\section*{A hole below the Fermi level: dropping the frozen multiplier}

When occupation $\delta$ moves at fixed density from an occupied level $\varepsilon_i$ to an empty level $\varepsilon_a$ below it, the kinetic energy changes by $(\varepsilon_a-\varepsilon_i)\delta$ to first order. The assumption I examine is the one that extends this formula to finite $\delta$: the multiplier $v_s$, the potential that enforces the density, stays frozen during the transfer.

\subsection*{Premises}

I fix an axially symmetric density $n$ of a linear molecule and consider non-interacting electrons with a discrete spectrum. The determinants I admit consist of doubly occupied real orbitals, each of one symmetry type about the axis ($\sigma$, $\pi_x$, $\pi_y$, and so on). Let $T_{\rm det}$ be the least kinetic energy among those with density $n$, and $T_{\rm ens}$ the least among all ensembles with that density. Orbital occupations $f_k$ lie between 0 and 2.

I suppose that the orbitals of the minimising determinant solve
\begin{equation}
(\hat T+v_s)\,\phi_k=\varepsilon_k\phi_k
\end{equation}
with a local, axially symmetric $v_s$. Within each symmetry type the levels are nondegenerate and filled from below. Between types there is a hole: an empty $\sigma$ orbital $\phi_a$ lies below a filled $\pi$ pair $\phi_x,\phi_y$ of energy $\varepsilon_i$, at a depth $\Delta=\varepsilon_i-\varepsilon_a>0$.

I transfer occupation along the path
\begin{equation}
f_a=\delta,\qquad f_x=f_y=2-\frac{\delta}{2},\qquad 0\le\delta\le2 .
\end{equation}
This is an ensemble of closed-shell singlets, with weight $1-\delta/2$ on $\pi_x^2\pi_y^2$ and $\delta/4$ on each of $\sigma^2\pi_x^2$ and $\sigma^2\pi_y^2$. Its orbitals are eigenfunctions of $\hat T+v_\delta$, where $v_\delta$ keeps the density equal to $n$. I take as a premise that an axially symmetric $v_\delta$ exists, is smooth in $\delta$ and starts at $v_0=v_s$.

\subsection*{Where the assumption enters}

The kinetic energy along the path is
\begin{equation}\label{eq:T}
T(\delta)=\sum_k f_k\,\varepsilon_k[v_\delta]-\int v_\delta\,n\,d^3r .
\end{equation}
With a dot for $d/d\delta$, the Hellmann--Feynman theorem gives $\dot\varepsilon_k=\int\phi_k^2\,\dot v\,d^3r$. Since $\sum_k f_k\phi_k^2=n$, the terms in $\dot v$ cancel, leaving
\begin{equation}\label{eq:slope}
\dot T=\varepsilon_a[v_\delta]-\varepsilon_i[v_\delta]\equiv g(\delta),
\qquad
T(\delta)-T_{\rm det}=\int_0^\delta g(s)\,ds .
\end{equation}
Because $g(0)=-\Delta<0$, a small transfer lowers $T$, and $T_{\rm ens}<T_{\rm det}$. A non-interacting ground state with density $n$ minimises $T$ among all ensembles with that density, since they share its potential energy. Hence no admitted determinant with density $n$ is a ground state of a local potential.

So far I have not frozen anything. The assumption enters when I evaluate the integral in \eqref{eq:slope} with $v_\delta$ replaced by $v_s$:
\begin{equation}\label{eq:linear}
T(\delta)-T_{\rm det}\approx-\Delta\,\delta .
\end{equation}
In this approximation the two levels keep their separation and $T$ falls all the way to $\delta=2$. A degeneracy $\varepsilon_a=\varepsilon_i$ must therefore come from the motion of the multiplier.

\subsection*{The first correction}

At fixed orbitals the transfer changes the density at the rate
\begin{equation}
w=\phi_a^2-\tfrac12\left(\phi_x^2+\phi_y^2\right),
\end{equation}
which I take to be nonzero. The change of potential has to cancel it, so at $\delta=0$
\begin{equation}\label{eq:restore}
w(\mathbf r)+\int\chi(\mathbf r,\mathbf r')\,\dot v(\mathbf r')\,d^3r'=0 .
\end{equation}
First-order perturbation theory gives the response
\begin{equation}\label{eq:chi}
\chi(\mathbf r,\mathbf r')=2\sum_{k<l}\frac{f_k-f_l}{\varepsilon_k-\varepsilon_l}\,
\phi_k(\mathbf r)\phi_l(\mathbf r)\,\phi_k(\mathbf r')\phi_l(\mathbf r') .
\end{equation}
The sum runs over pairs of the same symmetry type, because an axially symmetric $\dot v$ has no matrix elements between different types. This removes the inverted $\sigma$--$\pi$ pairs. Each type is filled from below, so no remaining coefficient is positive and $\chi$ is negative semidefinite.

The level separation changes at the rate $\dot g=\int w\,\dot v\,d^3r$. Using \eqref{eq:restore}, and writing brackets for integrals over space, I find
\begin{equation}\label{eq:K}
K\equiv\dot g(0)=-\langle\dot v,\chi\dot v\rangle=-\langle w,\chi^{-1}w\rangle>0 ,
\end{equation}
with the inverse taken on the range of $\chi$. The inequality is strict: for a semidefinite $\chi$, $K=0$ would force $\chi\dot v=0$ and thus $w=0$. The corrected form of \eqref{eq:linear} is
\begin{equation}\label{eq:quad}
T(\delta)-T_{\rm det}=-\Delta\,\delta+\frac{K}{2}\,\delta^2+O(\delta^3).
\end{equation}
Restoring the density thus pushes the empty level up relative to the occupied one. For $\Delta/K<2$ the parabola has its minimum inside the path, at a transfer $\delta_2$ and with a lowering $G_2$ given by
\begin{equation}\label{eq:estimate}
\delta_2=\frac{\Delta}{K},\qquad G_2=\frac{1}{2}\,\frac{\Delta^2}{K}.
\end{equation}
There the correction cancels half of the linear term, however small $\Delta$ is.

Now let the full $g$ vanish at some $\delta_*$ between 0 and 2, with potential $v_*$, and let all other filled levels lie below the common level and all other empty ones above it. These occupations minimise $\sum_k f_k\varepsilon_k[v_*]$. By the variational principle, \eqref{eq:T} at $\delta_*$ is then a lower bound on the kinetic energy of any ensemble with density $n$. Hence $T_{\rm ens}=T(\delta_*)$, and an interacting state with this density has a Kohn--Sham ensemble with $\varepsilon_a=\varepsilon_i$.

\subsection*{A model of singlet BN}

I freeze eight of the twelve electrons and give the other four one $\sigma$, one $\pi_x$ and one $\pi_y$ basis function on each atom, all orthonormal. In the order (B, N), each type has the Hamiltonian
\begin{equation}
h_k=\begin{pmatrix} b_k+v & -t_k\\ -t_k & b_k-v\end{pmatrix},
\qquad b_\sigma=b,\quad b_\pi=0 .
\end{equation}
The terms in $v$ are the potential, and the rest is the model's kinetic operator. The density reduces to the population difference $p=n_{\rm N}-n_{\rm B}$ of the four electrons, so the potential energy is $-vp$.

My assumed parameters are $t_\sigma$ = 4 eV, $t_\pi$ = 2 eV and $b$ = 1.5 eV. For the interacting singlet I assume $p$ = 3, which puts 3.5 of the four electrons on N. Every number below belongs to this model and is not a property of the real molecule.

With $R_k=\sqrt{t_k^2+v^2}$, the lower levels are $\varepsilon_a=b-R_\sigma$ and $\varepsilon_i=-R_\pi$. An electron in either contributes $u_k=v/R_k$ to $p$. Equation \eqref{eq:T} and the density constraint become
\begin{equation}\label{eq:model}
T(\delta)=\delta\,(b-R_\sigma)-(4-\delta)R_\pi+vp,
\qquad
\delta\,u_\sigma+(4-\delta)\,u_\pi=p .
\end{equation}
No electron has less energy than the lower level of its type, so this is the least kinetic energy at given $p$ with $\delta$ electrons of type $\sigma$.

I can now identify the minimising determinant. Two orbitals of the same type give $p=0$ and are excluded. That leaves $T(0)$ for $\pi_x^2\pi_y^2$ and $T(2)$ for $\sigma^2\pi_x^2$ or $\sigma^2\pi_y^2$. Solving \eqref{eq:model}, I find $T(2)$ higher by 103 meV. The minimiser is therefore $\pi_x^2\pi_y^2$, with
\begin{equation}
v_s=\frac{t_\pi p}{\sqrt{4^2-p^2}},\qquad T_{\rm det}=-t_\pi\sqrt{4^2-p^2}.
\end{equation}
Here $v_s$ = 2.27 eV, and the empty $\sigma$ level lies below the $\pi$ pair by $\Delta=R_\sigma-R_\pi-b$ = 74.4 meV.

Differentiating the constraint at $\delta=0$ gives $(4t_\pi^2/R_\pi^3)\,\dot v=u_\pi-u_\sigma$. Since $dg/dv=u_\pi-u_\sigma$, the curvature \eqref{eq:K} is
\begin{equation}
K=\frac{R_\pi^3\,(u_\pi-u_\sigma)^2}{4t_\pi^2}\bigg|_{v=v_s}.
\end{equation}
This gives $K$ = 114 meV, and \eqref{eq:estimate} yields $\delta_2$ = 0.653 and $G_2$ = 24.3 meV.

\subsection*{Size of the correction}

The table lists $T(\delta)-T_{\rm det}$ in meV.

\begin{center}
\begin{tabular}{cccc}
$\delta$ & frozen, \eqref{eq:linear} & corrected, \eqref{eq:quad} & full, \eqref{eq:model}\\
\hline
$1/4$ & -18.6 & -15.0 & -15.0\\
$1/2$ & -37.2 & -23.0 & -22.5\\
$1$ & -74.4 & -17.4 & -13.7\\
$2$ & -148.8 & 79.1 & 103.3\\
\end{tabular}
\end{center}

At $\delta=2$ the frozen multiplier gives the wrong sign, and the first correction restores the right one.

How far along the path does each approximation hold? I plot both against the full $T(\delta)-T_{\rm det}$ at fixed $p$ = 3, with $t_\sigma$ = 4 eV, $t_\pi$ = 2 eV and $b$ = 1.5 eV. The frozen line has only the initial slope right and keeps falling, whereas the parabola follows the full curve closely through its minimum at $\delta_*$ and then rises too slowly, ending 24 meV below it at $\delta=2$.

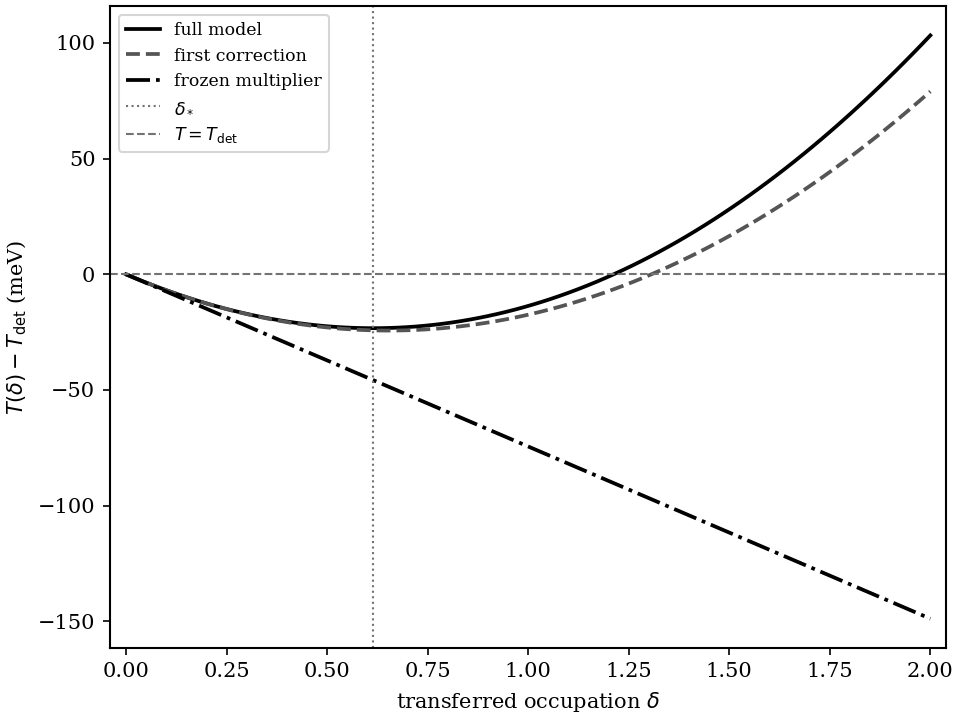

To locate the full minimum I combine the degeneracy condition $R_\sigma-R_\pi=b$ with $R_\sigma^2-R_\pi^2=t_\sigma^2-t_\pi^2$:
\begin{equation}
R_\pi^*=\frac12\left(\frac{t_\sigma^2-t_\pi^2}{b}-b\right),\qquad
v_*=\sqrt{R_\pi^{*2}-t_\pi^2}.
\end{equation}
The upper levels, $b+R_\sigma$ and $R_\pi$, lie above the common level $-R_\pi^*$, so this is the ensemble minimum. With $u_k^*$ evaluated at $v_*$, \eqref{eq:model} gives
\begin{equation}
\delta_*=\frac{4u_\pi^*-p}{u_\pi^*-u_\sigma^*},\qquad
T_{\rm ens}=-4R_\pi^*+v_*p .
\end{equation}
The multiplier rises by 294 meV to close the hole, at $\delta_*$ = 0.614. The lowering is $T_{\rm det}-T_{\rm ens}$ = 23.3 meV. My estimates $\delta_2$ and $G_2$ exceed these values by 6.3\% and 4.4\%.

At $\delta_*$ the frozen multiplier predicts a lowering of 45.7 meV. The first correction takes back 21.5 meV of it, or 47\%, and all higher orders together take back a further 0.93 meV.